# Excitation classes in local MP2 and the overlap of fragment virtual spaces

Assigning local occupied and virtual orbitals to two fragments A and B splits the second-order Møller–Plesset (MP2) energy $E_2$ into five excitation classes. Dispersion falls as $R^{-6}$ with the separation $R$, and three of the classes fall with the overlap between the fragments. Domains fixed on the monomers exclude the transfer excitations of intramonomer pairs, and with them the correlation part of the basis-set superposition error at fixed occupied orbitals. The comments below follow one assumption through this result:

**(O)** The virtual orbitals of A are orthogonal to those of B, and the Fock operator does not connect the two sets.

### 1. At the symbol $E_2$

Atomic units are used, orbitals are real, and both fragments have closed shells. The occupied orbitals $i,j$ are orthonormal and their Fock matrix is taken as diagonal, with elements $\varepsilon_i$. For the dimer this is a separate premise, kept throughout.

The virtual orbitals $m,n$ are linearly independent and orthogonal to the occupied ones. Those of A carry the labels $a,c$ and those of B the labels $p,q$. Within each fragment they are orthonormal and diagonalise the Fock operator $f$, with diagonal elements $\varepsilon_m$. The off-diagonal elements of the virtual overlap matrix $S$ and Fock matrix $F$ are then $S_{cp}$ and $F_{cp}$, and (O) says that these vanish. Every eigenvalue of $f$ in the virtual space is taken to lie above every $\varepsilon_i$.

Let $K^{ij}_{mn}=(im|jn)$ be the Coulomb interaction of the densities $\phi_i\phi_m$ and $\phi_j\phi_n$, so that $K^{ij}_{mn}=K^{ji}_{nm}$. Write $\varepsilon_{ij}=\varepsilon_i+\varepsilon_j$ and $D^{ij}_{mn}=\varepsilon_m+\varepsilon_n-\varepsilon_{ij}$. The first-order pair function $u_{ij}=\sum_{mn}T^{ij}_{mn}\phi_m(1)\phi_n(2)$ is fixed by requiring that

$$[f(1)+f(2)-\varepsilon_{ij}]\,u_{ij}+r_{12}^{-1}\phi_i(1)\phi_j(2)$$

have no projection on any product $\phi_m(1)\phi_n(2)$. In matrix form,

$$K^{ij}+FT^{ij}S+ST^{ij}F-\varepsilon_{ij}ST^{ij}S=0, \tag{1}$$

and the energy is

$$E_2=\sum_{ij}\sum_{mn}T^{ij}_{mn}\left(2{K^{ij}_{mn}}-K^{ij}_{nm}\right)\equiv T\cdot K. \tag{2}$$

The product defined by (2) is symmetric and positive definite: it weights the symmetric part of a matrix by 1 and the antisymmetric part by 3. Abbreviate (1) as $K+MT=0$. The operator $M$ commutes with transposition and is symmetric in this product. It is positive definite, because in canonical virtual orbitals it multiplies each amplitude by a positive energy difference, and a change of virtual basis preserves $T\cdot MT$. Hence $E_2$ is the minimum of the Hylleraas functional

$$J[T]=2(T\cdot K)+T\cdot MT. \tag{3}$$

### 2. At "five classes"

Each term of (2) carries four orbital labels, and each label belongs to A or to B. The assignments fall into the rows below, where each row includes its image under exchange of A and B. An *overlap density* is a product $\phi_i\phi_m$ whose two factors belong to different fragments. The last column is derived in comment 3.

| Class | $ij\to mn$ | Assignments | Overlap densities in $K^{ij}_{mn}$ | Order of the energy |
|---|---|---|---|---|
| intramolecular | AA→AA | 2 | 0 | 1 |
| dispersion | AB→AB | 2 | 0 | $R^{-6}$ |
| exchange-dispersion | AB→BA | 2 | 2 | $s^2$ |
| single (charge) transfer | AA→AB, AA→BA, AB→AA, AB→BB | 8 | 1 | $s^2$ |
| double transfer | AA→BB | 2 | 2 | $s^4$ |

Every term appears in one row and in no other, so the five class energies add up to $E_2$ exactly. This step does not use (O).

### 3. At "fall with the overlap": the first entry of (O)

Under (O), equation (1) separates into $T^{ij}_{mn}=-K^{ij}_{mn}/D^{ij}_{mn}$. Each amplitude is tied to its own integral, and a term of (2) becomes

$$-\frac{K^{ij}_{mn}\left(2{K^{ij}_{mn}}-K^{ij}_{nm}\right)}{D^{ij}_{mn}}. \tag{4}$$

Give each overlap density a counting factor $s$, ignoring powers of $R$ that accompany it. For orbitals with exponential tails, $s$ falls exponentially in $R$. For Gaussians with exponents $\zeta$ and $\zeta'$, the product theorem gives the factor $\exp[-\zeta\zeta'R^2/(\zeta+\zeta')]$, so in a finite Gaussian basis the decay is exponential in $R^2$.

In the dispersion class the densities $\phi_i\phi_a$ and $\phi_j\phi_p$ each sit on one fragment and carry no net charge. If they have nonzero dipole moments $\mathbf d$ and $\mathbf d'$, the multipole expansion starts with

$$K^{ij}_{ap}=\frac{\mathbf d\cdot\mathbf d'-3(\mathbf d\cdot\mathbf e)(\mathbf d'\cdot\mathbf e)}{R^3},$$

where $\mathbf e$ is the unit vector from A to B. Its square in (4) gives $R^{-6}$.

For the other classes both integrals in (4) must be counted. In single transfer each has one overlap density, which gives $s^2$. In double transfer each has two, which gives $s^4$. In exchange-dispersion $K^{ij}_{mn}$ has two, but its partner $K^{ij}_{nm}$ is a dispersion integral with none, so the class starts at $s^2$.

### 4. At "superposition error": the second entry of (O)

Consider monomer A with the basis functions of B present as ghosts, without the nuclei and electrons of B. Hold the occupied orbitals, the Fock operator and the virtual orbitals of A at their isolated-monomer forms. The ghost functions, projected against the occupied orbitals of A, supply the orbitals $p,q$. Define the correlation superposition error of A as

$$\delta=E_2(\text{with ghosts})-E_{\rm own},$$

where $E_{\rm own}$ is $E_2$ in the monomer's own basis. Relaxation of the occupied orbitals and single excitations into ghost orbitals lie outside this definition.

All pairs are now of type AA, so three classes remain: intramolecular, single transfer and double transfer. Under (O) the ghosts leave the intramolecular amplitudes unchanged, and $\delta$ equals the energy of the two transfer classes. To order $s^2$ it is

$$\delta_{\rm O}=-\langle K,K\rangle,\qquad \langle X,Y\rangle=2\sum_{ij}\sum_{ap}\frac{X^{ij}_{ap}\left(2Y^{ij}_{ap}-Y^{ji}_{ap}\right)}{D^{ij}_{ap}}. \tag{5}$$

The leading factor 2 counts the blocks $ap$ and $pa$, which contribute equally after the sum over $ij$. Assumption (O) thus identifies two quantities with different definitions: the energy booked in the transfer classes, and the energy gained by admitting the transfer amplitudes.

### 5. At the same step, without (O)

Collect the intramolecular amplitudes of the ghost calculation in $T_0$ and all transfer amplitudes in $T_1$, and partition $K$ and $M$ likewise. Each set is closed under transposition, so the product (2) has no cross terms between them. Equation (1) reads

$$M_{00}T_0+M_{01}T_1=-K_0,\qquad M_{10}T_0+M_{11}T_1=-K_1.$$

The isolated monomer has the amplitudes $\bar T=-M_{00}^{-1}K_0$, that is, $\bar T^{ij}_{ac}=-K^{ij}_{ac}/D^{ij}_{ac}$. The first equation gives $T_0=\bar T-M_{00}^{-1}M_{01}T_1$. Inserting this in the second gives

$$\tilde M T_1=-G,\qquad G=K_1+L,\qquad L=M_{10}\bar T, \tag{6}$$

with $\tilde M=M_{11}-M_{10}M_{00}^{-1}M_{01}$. The transfer amplitudes are therefore driven by $G$, the sum of their own integrals and a term $L$ supplied by the monomer's amplitudes.

The transfer classes hold the energy $T_1\cdot K_1$. By the symmetry of $M$, the intramolecular class changes by

$$(T_0-\bar T)\cdot K_0=-\left(M_{00}^{-1}M_{01}T_1\right)\cdot K_0=(M_{01}T_1)\cdot\bar T=T_1\cdot L.$$

The sum of the two is

$$\delta=T_1\cdot G=-G\cdot\tilde M^{-1}G\le 0. \tag{7}$$

The inequality follows because $\tilde M$, a Schur complement of a positive definite operator, is positive definite. Equations (6) and (7) hold for any size of the overlap.

### 6. At the first correction

The elements $S_{cp}$ and $F_{cp}$ are integrals over functions on different fragments, so count each as order $s$. Inserting $\bar T$ in the last three terms of (1) and taking the element $ap$ gives

$$L^{ij}_{ap}=\sum_c\bar T^{ij}_{ac}\left[F_{cp}+(\varepsilon_a-\varepsilon_{ij})S_{cp}\right].$$

With $\bar T^{ij}_{ac}D^{ij}_{ac}=-K^{ij}_{ac}$ this becomes

$$L^{ij}_{ap}=-\sum_cK^{ij}_{ac}S_{cp}+\sum_c\bar T^{ij}_{ac}\left(F_{cp}-\varepsilon_cS_{cp}\right). \tag{8}$$

The first sum removes from $K^{ij}_{ap}$ the part of the ghost orbital that the monomer's virtual orbitals already span. The second is the Fock coupling of the remainder to the monomer's pair function.

The $pq$ block of $G$ is of order $s^2$, and $\tilde M$ reduces to multiplication by $D$ at order $s^0$. Hence $T^{ij}_{ap}=-G^{ij}_{ap}/D^{ij}_{ap}$ to first order, and double transfer still enters the energy at $s^4$. To order $s^2$ the single-transfer energy and the shift of the intramolecular class are

$$E_{\rm st}=-\langle G,K\rangle,\qquad \Delta E_{\rm intra}=-\langle G,L\rangle, \tag{9}$$

and their sum is

$$\boxed{\;\delta^{(2)}=-\langle G,G\rangle=\delta_{\rm O}-2\langle K,L\rangle-\langle L,L\rangle\;} \tag{10}$$

Both added terms are of order $s^2$, the order of $\delta_{\rm O}$ itself. A small overlap therefore does not make the correction small relative to the term it corrects.

The orders in the table of comment 2 survive, in the dimer as well. Each factor $S_{cp}$ or $F_{cp}$ in (1) moves one virtual label to the other fragment and costs one power of $s$, as an overlap density does. Dropping (O) changes the coefficients of $s^2$ and $s^4$ and leaves the leading $R^{-6}$ term as it was.

### 7. At "the transfer class carries the error"

Replace $\phi_p$ by $\phi_p+\chi\phi_c$, with $\chi$ of order $s$, and keep its label B. The virtual space is unchanged. To first order $K^{ij}_{ap}$ gains $\chi K^{ij}_{ac}$, $S_{cp}$ gains $\chi$, and $F_{cp}$ gains $\chi\varepsilon_c$. By (8), $L^{ij}_{ap}$ loses $\chi K^{ij}_{ac}$. Thus $G$ and $\delta^{(2)}$ are unchanged, while the two energies in (9) change by opposite amounts of order $s^2$. The error is a property of the virtual space, and its division among the classes depends on the orbitals chosen to span that space.

By its construction, $G^{ij}_{ap}$ is the projection on $\phi_a\phi_p$ of the residual that the monomer's pair function leaves in the pair equation. If that function already solves the pair equation in the whole space orthogonal to the occupied orbitals, then $G=0$. In this limit $L=-K_1$, and the correction in (10) cancels $\delta_{\rm O}$ completely.

### 8. At "monomer-fixed domains"

A domain is the set of virtual orbitals allowed for a pair. Monomer-fixed domains give an AA pair the virtual orbitals of A, a BB pair those of B, and an AB pair both sets. They delete single and double transfer from intramonomer pairs. They keep dispersion, exchange-dispersion and the transfer excitations of AB pairs.

In the ghost calculation this restriction sets $T_1=0$ before the equations are solved. What remains is $M_{00}T_0=-K_0$, which contains no ghost label. The energy is $E_{\rm own}$ and the error $\delta$ is zero, with or without (O).

Solving the unrestricted equations and then discarding the transfer-class energies is a different operation. It leaves $\Delta E_{\rm intra}$ behind in the intramolecular class. The two operations agree under (O), where $L=0$.

### 9. At the water dimer: a model

The water dimer in the aug-cc-pVDZ basis is represented here by a model with one electron pair per monomer and diffuse Gaussians on both monomers. Its parameters are assumed. The results belong to the model and are not values for water or for that basis set.

Monomer A, at the origin, carries two normalised s-type Gaussians: a valence function $g_1$ with assumed exponent $\alpha$ = 0.4 bohr$^{-2}$ and a diffuse function $g_2$ with assumed exponent $\beta$ = 0.1 bohr$^{-2}$. The ghost basis is the partner's diffuse function $g_3$, with exponent $\beta$, at an assumed distance $R$ = 5.5 bohr (2.91 Å). With $\sigma_{\mu\nu}$ the overlap of $g_\mu$ and $g_\nu$, the orbitals are

$$\phi_i=g_1,\qquad \phi_a=\frac{g_2-\sigma_{12}g_1}{\sqrt{1-\sigma_{12}^2}},\qquad \phi_p=\frac{g_3-\sigma_{13}g_1}{\sqrt{1-\sigma_{13}^2}}.$$

The model Fock operator is $f=-\tfrac12\nabla^2-V_0e^{-\kappa r^2}$, with assumed $\kappa$ = 0.8 bohr$^{-2}$. The condition $f_{12}=\sigma_{12}f_{11}$ makes $\phi_i$ an eigenfunction of $f$ within the monomer's basis and fixes $V_0$ = 3.13 hartree.

For two Gaussians with exponents $\zeta_\mu,\zeta_\nu$ and centres a distance $d$ apart, put $w=\zeta_\mu+\zeta_\nu$ and $\eta=\zeta_\mu\zeta_\nu/w$, and let $\mathbf P$ be the exponent-weighted mean of the centres. The Gaussian product theorem gives

$$\sigma_{\mu\nu}=\left(\frac{2\sqrt{\zeta_\mu\zeta_\nu}}{w}\right)^{3/2}e^{-\eta d^2},$$

$$f_{\mu\nu}=\sigma_{\mu\nu}\left[\eta\,(3-2\eta d^2)-V_0\left(\frac{w}{w+\kappa}\right)^{3/2}e^{-w\kappa P^2/(w+\kappa)}\right],$$

$$(\mu\nu|\mu'\nu')=\sigma_{\mu\nu}\,\sigma_{\mu'\nu'}\,\frac{\operatorname{erf}(\sqrt\omega\,\ell)}{\ell}.$$

Here $\omega=ww'/(w+w')$ and $\ell=|\mathbf P-\mathbf P'|$, and the last fraction equals $2\sqrt{\omega/\pi}$ at $\ell=0$.

With one pair and one virtual orbital on each side, $\langle X,Y\rangle=2X_{ap}Y_{ap}/D_{ap}$. The single ratio $\lambda=L_{ap}/K_{ap}$ then measures the correction:

$$E_{\rm st}=(1+\lambda)\,\delta_{\rm O},\qquad \Delta E_{\rm intra}=\lambda(1+\lambda)\,\delta_{\rm O},\qquad \delta^{(2)}=(1+\lambda)^2\,\delta_{\rm O}. \tag{11}$$

### 10. At the size of the correction

The model's orbital energies are $\varepsilon_i$ = −0.507, $\varepsilon_a$ = 0.265 and $\varepsilon_p$ = 0.152 hartree. Its integrals are $K_{aa}$ = 0.0273, $K_{ap}$ = 0.00285 and $K_{pp}$ = 6.73 × 10⁻⁴ hartree. The monomer amplitude is $\bar T$ = −0.0177, and $E_{\rm own}$ = −13.1 meV.

The two elements that (O) discards are $S_{ap}$ = 0.251 and $F_{ap}$ = 0.0164 hartree. The overlap term of (8) is −0.00684 hartree and the Fock term is 8.85 × 10⁻⁴ hartree, so the overlap term dominates. Together they give $\lambda$ = −2.09.

The table lists the energies in meV. Its last column comes from solving (1) for $T_{aa}$, $T_{ap}=T_{pa}$ and $T_{pp}$ without expansion in $s$.

| Contribution | With (O), order $s^2$ | Without (O), order $s^2$ | Without (O), all orders |
|---|---|---|---|
| shift of the intramolecular class | 0 | −0.705 | −0.766 |
| single transfer | −0.309 | 0.337 | 0.377 |
| double transfer | 0 | 0 | −0.0115 |
| superposition error | −0.309 | −0.368 | −0.401 |

Because $\lambda<-1$, the correction reverses the sign of the single-transfer energy. That class is positive although the error is negative. Discarding both transfer classes after the full solution would leave an error 1.91 times the original one, whereas the monomer-fixed domain leaves none.

The two added terms of (10) are 1.29 meV and −1.35 meV. Their sum, the first correction to the error, is −0.058 meV, or 19 percent of $\delta_{\rm O}$. Each term exceeds $\delta_{\rm O}$ in magnitude. They largely cancel because $\lambda$ lies near the nonzero root of the factor $\lambda(2+\lambda)$ in $\delta^{(2)}-\delta_{\rm O}$. The second-order result (10) accounts for 92 percent of the all-order error.

### 11. At "large separation"

The cancellation depends on the distance, as the same model shows at four separations.

| $R$ (bohr) | $S_{ap}$ | $\lambda$ | $\delta_{\rm O}$ (meV) | $\delta^{(2)}$ (meV) | $\delta$, all orders (meV) |
|---|---|---|---|---|---|
| 4.5 | 0.379 | −1.67 | −1.21 | −0.542 | −0.719 |
| 5.5 | 0.251 | −2.09 | −0.309 | −0.368 | −0.401 |
| 7 | 0.109 | −3.14 | −0.0217 | −0.0999 | −0.101 |
| 9 | 0.0238 | −6.28 | −1.89 × 10⁻⁴ | −0.00527 | −0.00527 |

At the largest separation, (10) agrees with the all-order error to better than one percent, while $\delta_{\rm O}$ is too small in magnitude by a factor of 27.9.

The exponents explain this. The integral $K_{ap}$ carries the factor $\sigma_{13}\propto\exp[-\alpha\beta R^2/(\alpha+\beta)]$. The elements $S_{ap}$ and $F_{ap}$ contain $\sigma_{23}=\exp(-\beta R^2/2)$, and the kinetic term makes $L_{ap}$ proportional to $R^2\sigma_{23}$ as $R\to\infty$. For $\beta<\alpha$ one has $\beta/2<\alpha\beta/(\alpha+\beta)$, so $|\lambda|$ grows without bound. The decay of the error is then set by the overlap of the two diffuse functions, and the counting factor $s$ must stand for that overlap, which outlasts the overlap density $\phi_i\phi_p$.

The magnitude of the superposition error is plotted against $R$ on a logarithmic scale, with $\alpha$ = 0.4, $\beta$ = 0.1 and $\kappa$ = 0.8 bohr$^{-2}$ held fixed. The curves for $\delta_{\rm O}$ and $\delta^{(2)}$ cross where $\lambda=-2$, at $R$ = 5.3 bohr, so the small net correction at 5.5 bohr comes from the nearness of this crossing. At larger separations $\delta^{(2)}$ merges with the all-order error, while $\delta_{\rm O}$ falls ever further below both in magnitude.

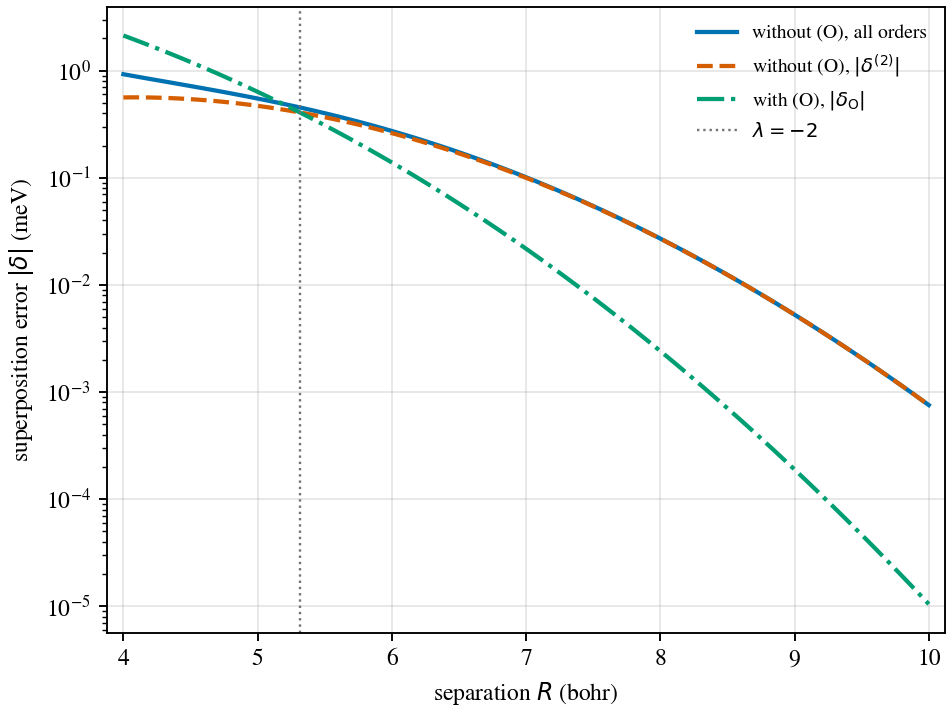

### 12. At "orthogonalise the virtual orbitals first"

Symmetric orthogonalisation in the model replaces $\phi_a$ by

$$\phi_{a'}=c_+\phi_a+c_-\phi_p,\qquad c_\pm=\tfrac12\left[(1+S_{ap})^{-1/2}\pm(1-S_{ap})^{-1/2}\right],$$

and treats $\phi_p$ in the same way. The overlap then vanishes, but the Fock element becomes $F_{ap}-\tfrac12S_{ap}(\varepsilon_a+\varepsilon_p)$ to first order. This secures one half of (O).

It also puts a ghost tail on the monomer's own orbital, since $\phi_{a'}=\phi_a-\tfrac12S_{ap}\phi_p$ to first order. A pair function confined to $\phi_{a'}\phi_{a'}$ therefore contains the transfer amplitude $\tau=-\tfrac12S_{ap}\bar T$ on each of $\phi_a\phi_p$ and $\phi_p\phi_a$. The functional (3) is stationary in $T_{aa}$ at $\bar T$, and its linear term in the transfer amplitudes has the coefficient $2G$. To order $s^2$ the restricted energy thus differs from $E_{\rm own}$ by

$$\delta_{\rm sym}=4G_{ap}\tau+2D_{ap}\tau^2=\delta^{(2)}+2D_{ap}\left(\tau+\frac{G_{ap}}{D_{ap}}\right)^2. \tag{12}$$

At $R$ = 5.5 bohr, (12) gives −0.368 meV. Direct evaluation of $-K_{a'a'}^2/D_{a'a'}-E_{\rm own}$ gives −0.397 meV, which is 99 percent of the unrestricted error. At this separation in the model, imposing orthogonality symmetrically returns most of the error that the domain had removed. The zero error of comment 8 rests on the premise that the occupied orbitals and the virtual space of the domain are those of the isolated monomer, and it holds with the overlap $S_{cp}$ left in place.